# Inferring rate coefficients from NF₃ ignition limits in argon

## Data

Made for this exercise and rounded as readings are: NF₃ in Ar, long microwave tube, inner diameter 10 mm, gas temperature 300 K. At each pressure $p$, $y_c$ is the NF₃ mole fraction at which the electron density neither grows nor decays.

| $p$ / Pa | $y_c$ / % |
|---|---|
| 1200 | 9.8 |
| 1600 | 14.1 |
| 2400 | 17.5 |
| 4000 | 19.0 |

Each $y_c$ has an independent standard deviation $\sigma_y$ of 0.2 percentage points. One further run, in pure Ar at 2400 Pa, gives an e-folding time of electron growth $\tau$ = 66 ns with an independent standard deviation $\sigma_\tau$ = 2 ns.

**Find** the ionization coefficient $k_i$ of Ar, the attachment coefficient $k_a$ of NF₃, and $d = D_eN$, with their standard deviations. $D_e$ is the free-electron diffusion coefficient and $N$ the total gas number density.

## Model

Premises:

- Only Ar is ionized; only undissociated NF₃ attaches; there is no detachment or recombination.
- Electrons diffuse freely to a wall where their density vanishes.
- The electron energy distribution is the same throughout the tube and in all runs, so $k_i$ and $k_a$ are constants.
- The dependence of $d$ on gas composition is neglected, so $d$ is also a constant.

The fundamental mode in a long tube of radius $R$ is $n \propto J_0(r/L)$. The wall condition gives $L = R/j_{01}$, with $j_{01}$ the first zero of $J_0$; here $L$ = 2.08 mm. Since $\nabla^2 n = -n/L^2$, the growth rate is

$$\nu = N\left[k_i(1-y) - k_a y - \frac{d}{(NL)^2}\right].$$

Ignition means $\nu>0$, hence

$$y < y_c = \frac{k_i - d/(NL)^2}{k_i+k_a}.$$

A nonnegative $y$ can satisfy this if and only if $NL > \sqrt{d/k_i}$.

## Inversion

Put $u = 1/(NL)^2$, $N = p/(k_BT)$, $K = k_i+k_a$. The limit is a straight line:

$$y_c = A - Bu,\qquad A = k_i/K,\qquad B = d/K.$$

Least squares with equal weights, bars denoting means over the four points:

$$S=\sum_j(u_j-\bar u)^2,\quad B = -\frac{1}{S}\sum_j (u_j-\bar u)(y_j-\bar y),\quad A = \bar y + B\bar u.$$

Result: $A$ = 0.199, $B$ = 3.70 × 10³² cm⁻⁴. The sum of squared residuals divided by $\sigma_y^2$ is 0.65, for 2 degrees of freedom.

The limits fix ratios alone: multiplying $k_i$, $k_a$ and $d$ by one factor leaves every $y_c$ unchanged. The timed run sets the scale. With $N_*$, $u_*$ its values of $N$, $u$, and $Y = A-Bu_*$,

$$\frac1\tau = N_*(k_i-du_*) = N_*KY \quad\Rightarrow\quad K = \frac{1}{N_*\tau Y},$$

$$k_i = AK,\qquad k_a=(1-A)K,\qquad d=BK.$$

## Error propagation

Take $p$, $T$ and $R$ as error-free and work to first order in the data errors. The fit gives

$$V_{AA}=\sigma_y^2\left(\frac14+\frac{\bar u^2}{S}\right),\quad V_{BB}=\frac{\sigma_y^2}{S},\quad V_{AB}=\frac{\sigma_y^2\bar u}{S}.$$

The covariance is positive because $B$ is minus the slope. For $q = k_i, k_a, d$, let $g_A=\partial\ln q/\partial A$ and $g_B=\partial\ln q/\partial B$. Each $q$ is proportional to $1/\tau$, so

$$\left(\frac{\sigma_q}{q}\right)^2 = \left(\frac{\sigma_\tau}{\tau}\right)^2 + g_A^2V_{AA}+2g_Ag_BV_{AB}+g_B^2V_{BB}.$$

| $q$ | $g_A$ | $g_B$ |
|---|---|---|
| $k_i$ | $-Bu_*/(AY)$ | $u_*/Y$ |
| $k_a$ | $-1/(1-A)-1/Y$ | $u_*/Y$ |
| $d$ | $-1/Y$ | $A/(BY)$ |

## Answer

| Quantity | Value | Standard deviation |
|---|---|---|
| $k_i$ / (cm³ s⁻¹) | 3.00 × 10⁻¹¹ | 9.13 × 10⁻¹³ |
| $k_a$ / (cm³ s⁻¹) | 1.20 × 10⁻¹⁰ | 3.80 × 10⁻¹² |
| $d$ / (cm⁻¹ s⁻¹) | 5.56 × 10²² | 2.19 × 10²¹ |

- **Timing.** In $\sigma_{k_i}$ the timing term exceeds the fit term. The error of $\tau$ cancels in $k_a/k_i = 1/A-1$ = 4.01, whose relative standard deviation is $\sqrt{V_{AA}}/[A(1-A)]$, or 1.1 %.
- **Diameter.** A common factor $1+\epsilon$ on $R$ multiplies each $u$ by $(1+\epsilon)^{-2}$ and $B$ by $(1+\epsilon)^2$. $A$ and $Y$ stay fixed. Thus $k_i$ and $k_a$ are unchanged, and $d$ gains the factor $(1+\epsilon)^2$.
- **Pressure floor.** Setting $y_c=0$ gives $p_0=(k_BT/L)\sqrt{B/A}$ = 858 Pa. Since $\ln p_0$ contains $\frac12(\ln B-\ln A)$, its relative variance is $\frac14[V_{AA}/A^2+V_{BB}/B^2-2V_{AB}/(AB)]$, which gives a standard deviation of 9.4 Pa. At or below $p_0$ no mixture ignites in this model.
- **Composition ceiling.** For $p>p_0$, $y_c=A(1-p_0^2/p^2)$. It rises with pressure towards $A$, an NF₃ fraction of 19.9 % with a standard deviation of 0.17 percentage points.

The plot below shows the fitted limit $y_c$ and the four readings against pressure, for a tube of inner diameter 10 mm at 300 K; the pressure axis starts just above $p_0$. Mixtures below the curve ignite. The limit rises steeply from near zero at the left edge, then flattens towards the ceiling $A$.

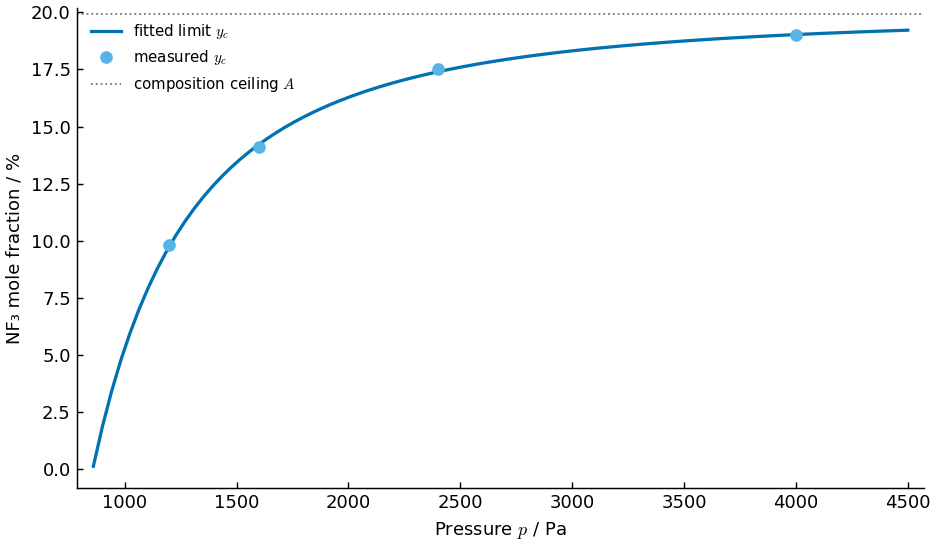

